\section{Response of film growth under a showerhead at strong precursor depletion}

\subsection{Model and question}

A carbon film grows from methane diluted in hydrogen, in a plasma between two parallel discs of radius $R$ and spacing $H$. The upper disc is a showerhead, the lower one carries the substrate, and the gas leaves through the rim. The results below hold under five premises.

\begin{enumerate}
\item The state is steady, and the pressure $p$ and temperature $T$ are uniform. The methane is dilute, so its reactions are taken to change neither the total flow nor the total molar density $p/(R_gT)$, where $R_g$ is the gas constant.
\item A total molar flow $F$ with methane mole fraction $y$ enters evenly over the showerhead.
\item The gas is mixed across the gap, so the molar concentration $n$ of methane is a function of the radius $r$. Methane moves radially by flow and by diffusion with a constant coefficient $D>0$. No diffusive flux crosses the rim: $dn/dr=0$ at $r=R$.
\item The plasma consumes methane at the rate $Kn$ per volume, where $K$ is uniform and is an independent parameter.
\item A fixed fraction $\eta$ of the carbon so released enters the film at the radius of its release. The film contains $c_s$ moles of carbon per volume.
\end{enumerate}

The reference conditions are $R=15$~cm, $H=2$~cm, $p=100$~Pa, $T=500$~K, $F=0.0005$~mol/s and $y=1$\,\%. The assumed model parameters are $K=50$~s$^{-1}$, $D=0.2$~m$^{2}$\,s$^{-1}$, $\eta=0.3$ and $c_s=0.15$~mol/cm$^3$; all numerical results belong to this model.

\emph{Question.} How do the methane concentration, the growth rate $G$ and the radial uniformity respond when one doubles (a) the flow $F$, (b) the rate constant $K$, (c) the gap $H$, (d) the pressure $p$, or (e) the fraction $y$, with the other parameters fixed? What happens if (f) premise 4 is relaxed and $K$ is replaced by $K(1+\epsilon r^2/R^2)$ with $\epsilon=0.1$?

\subsection{The uniform state}

The volumetric feed rate at reactor conditions is $Q=FR_gT/p$, and the feed concentration is $n_{\rm in}=yp/(R_gT)$. The residence time and the Damk\"ohler number are defined by
\begin{equation}
\tau=\frac{\pi R^2H}{Q},\qquad
\mathrm{Da}=K\tau=\frac{\pi R^2\,KHp}{FR_gT}.
\label{eq:sh-da}
\end{equation}
The gas injected inside radius $r$ leaves through a cylinder of area $2\pi rH$. Its gap-averaged radial velocity $u$ therefore obeys $2\pi rHu=Qr^2/R^2$, or $u=r/(2\tau)$. The methane balance is
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left[r\left(un-D\frac{dn}{dr}\right)\right]
=\frac{n_{\rm in}}{\tau}-Kn .
\label{eq:sh-balance}
\end{equation}
With $x=r^2/R^2$, $\nu=n/n_{\rm in}$, $\delta=4D\tau/R^2$ and primes for $d/dx$, it becomes
\begin{equation}
\delta\,(x\nu''+\nu')-x\nu'-(1+\mathrm{Da})\,\nu+1=0,\qquad \nu'(1)=0 .
\label{eq:sh-scaled}
\end{equation}
The constant $\nu=1/a$, with $a=1+\mathrm{Da}$, solves this problem. The homogeneous equation is Kummer's equation in the variable $x/\delta$, and its solutions that are bounded on the axis are multiples of
\begin{equation}
M(a,1,x/\delta)=\sum_{k=0}^{\infty}
\frac{\Gamma(a+k)}{\Gamma(a)\,(k!)^2}\left(\frac{x}{\delta}\right)^k .
\label{eq:sh-kummer}
\end{equation}
Every coefficient is positive, so this function has a positive slope at the rim and cannot be added without violating the boundary condition. The unique bounded solution is thus
\begin{equation}
n=\frac{n_{\rm in}}{1+K\tau}
\label{eq:sh-uniform}
\end{equation}
at every radius and for any $D>0$. Each ring receives feed, consumes methane and adds to the outflow in proportion to its volume, so all rings have the same composition.

The fraction of the methane consumed is $X=\mathrm{Da}/(1+\mathrm{Da})$, and the fraction $1-X$ is exhausted. Premise 5 gives
\begin{equation}
G=\frac{\eta KHn}{c_s}=G_sX,\qquad
G_s=\frac{\eta yF}{\pi R^2c_s},
\label{eq:sh-growth}
\end{equation}
where $G_s$ is the ceiling set by the methane supply. Depletion lowers $G$ from its undepleted value $\eta KHn_{\rm in}/c_s$ by the same factor everywhere and produces no thickness gradient.

In the reference state $\tau=68.0$~ms, $\mathrm{Da}=3.40$ and $X=0.773$. The methane concentration is 22.7\,\% of the feed value, and $G=0.109$~nm/s against a ceiling of $G_s=0.141$~nm/s.

\subsection{Prediction by reasoning}

Changes (a) to (e) preserve the premises, so the film stays uniform in each. The concentration is the ratio of a source, $n_{\rm in}/\tau$, to a removal coefficient, $K+1/\tau$. Since $X>1/2$, the plasma contributes more to the removal than the exhaust does.

(a) Doubling $F$ doubles the source and the smaller removal term. The removal coefficient grows by less than half, so $n$ and $G$ rise by a common factor between $4/3$ and $2$.

(b) Doubling $K$ doubles the larger removal term at a fixed source, so $n$ falls to between $1/2$ and $2/3$ of its value. The growth rate rises, but the gain must come from methane that was previously exhausted. Its factor is therefore below $1/X=1.29$.

(c) Doubling $H$ doubles $\tau$ and leaves the supply unchanged. The product $K\tau$ changes as in (b), and so do $n$ and $G$.

(d) Doubling $p$ at fixed molar flow halves $Q$ and doubles $\tau$, again at unchanged supply. Hence $G$ rises as in (b). Because $KH$ is fixed, $n$ now rises in proportion to $G$.

(e) The balance is linear in $n_{\rm in}$, so doubling $y$ doubles $n$ and $G$.

(f) The plasma consumes methane faster at the rim, which raises the growth rate there and lowers the local concentration. The two effects compete, and the expected excess of rim over centre is positive but less than $\epsilon$.

\subsection{Calculation}

At fixed $R$, $T$, $\eta$ and $c_s$, logarithmic differentiation of Eqs.~\eqref{eq:sh-da} and \eqref{eq:sh-growth} gives
\begin{equation}
d\ln G=d\ln y+X\,d\ln F+(1-X)\,d\ln(KHp).
\label{eq:sh-sens}
\end{equation}
The sensitivity to flow is thus 0.773, and that to each of $K$, $H$ and $p$ is 0.227.

For a finite change, let one parameter be multiplied by $\lambda$, mark the new state by a tilde, and let $X$ keep its reference value. Equations~\eqref{eq:sh-uniform} and \eqref{eq:sh-growth} yield
\begin{align}
F\to\lambda F:&\quad
\frac{\tilde G}{G}=\frac{\tilde n}{n}=\frac{\lambda}{1+(\lambda-1)(1-X)},
\label{eq:sh-flow}\\
K\to\lambda K\ \text{or}\ H\to\lambda H:&\quad
\frac{\tilde G}{G}=\lambda\,\frac{\tilde n}{n}=\frac{\lambda}{1+(\lambda-1)X},
\label{eq:sh-rate}\\
p\to\lambda p:&\quad
\frac{\tilde G}{G}=\frac{\tilde n}{n}=\frac{\lambda}{1+(\lambda-1)X}.
\label{eq:sh-pressure}
\end{align}
For $\lambda=2$ the results lie within the predicted ranges:

\begin{center}
\begin{tabular}{lcccc}
\hline
Doubled parameter & new Da & $\tilde n/n$ & $\tilde G/G$ & $\tilde G$ (nm/s)\\
\hline
(a) $F$ & 1.70 & 1.63 & 1.63 & 0.178\\
(b) $K$ & 6.80 & 0.564 & 1.13 & 0.123\\
(c) $H$ & 6.80 & 0.564 & 1.13 & 0.123\\
(d) $p$ & 6.80 & 1.13 & 1.13 & 0.123\\
(e) $y$ & 3.40 & 2 & 2 & 0.219\\
\hline
\end{tabular}
\end{center}

Doubling the flow gains 63.0\,\% in growth rate, whereas doubling the rate constant gains 12.8\,\%. Equations~\eqref{eq:sh-flow} and \eqref{eq:sh-rate} coincide at $X=1/2$, so this ranking reverses for $\mathrm{Da}<1$.

The two gain curves cross at $\mathrm{Da}=1$, where doubling $F$ and doubling any one of $K$, $H$ or $p$ both multiply the growth rate by $4/3$. The figure shows $\tilde G/G$ against the value of $\mathrm{Da}$ before the doubling, with the other parameters fixed in each change: as depletion grows, the factor for $F$ rises from 1 towards 2, that for $K$, $H$ or $p$ falls from 2 towards 1, and that for $y$ stays at 2. The reference state, marked at $\mathrm{Da}=3.40$, lies on the side where the supply limits growth.

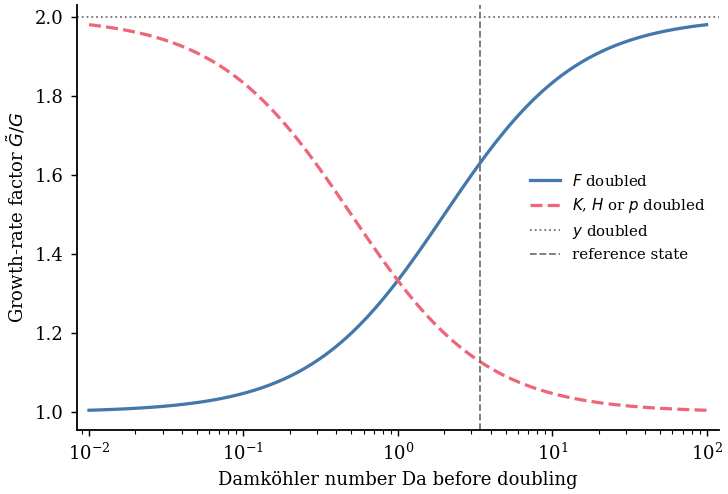

For (f), replace $\mathrm{Da}$ by $\mathrm{Da}\,(1+\epsilon x)$ in Eq.~\eqref{eq:sh-scaled} and write $\nu=(1+\epsilon\phi)/a$. To first order in $\epsilon$,
\begin{equation}
\delta\,(x\phi''+\phi')-x\phi'-a\phi=\mathrm{Da}\,x,\qquad \phi'(1)=0 .
\label{eq:sh-pert}
\end{equation}
A particular solution is linear in $x$. Adding the multiple of Eq.~\eqref{eq:sh-kummer} that satisfies the rim condition, with $dM(a,1,z)/dz=aM(a+1,2,z)$, gives
\begin{equation}
\phi=-\frac{\mathrm{Da}}{2+\mathrm{Da}}
\left[x+\frac{\delta}{a}-\frac{\delta\,M(a,1,x/\delta)}{a\,M(a+1,2,1/\delta)}\right].
\label{eq:sh-phi}
\end{equation}
The local growth rate is proportional to $(1+\epsilon x)\nu$. The rim-to-centre contrast $\Delta=G(R)/G(0)-1$ is therefore $\epsilon[1+\phi(1)-\phi(0)]$ to first order, or
\begin{equation}
\Delta=\epsilon\left(1-\frac{\mathrm{Da}}{2+\mathrm{Da}}\,B\right),\qquad
B=1-\frac{\delta\,[M(a,1,1/\delta)-1]}{a\,M(a+1,2,1/\delta)} .
\label{eq:sh-contrast}
\end{equation}
The fraction subtracted in $B$ is the mean slope of $M(a,1,x/\delta)$ on $0\le x\le1$ divided by its slope at $x=1$. The function is increasing and convex, so $0<B<1$, and for $\epsilon>0$
\begin{equation}
\frac{2\epsilon}{2+\mathrm{Da}}<\Delta<\epsilon .
\label{eq:sh-bounds}
\end{equation}
The reference state has $\delta=2.42$ and $B=0.363$. To first order, a rim excess of 10\,\% in the rate constant lowers the concentration at the rim by 2.28\,\% relative to the centre and leaves a thickness excess of 7.72\,\%. Depletion, which creates no gradient when $K$ is uniform, weakens the gradient imposed by this profile of $K$.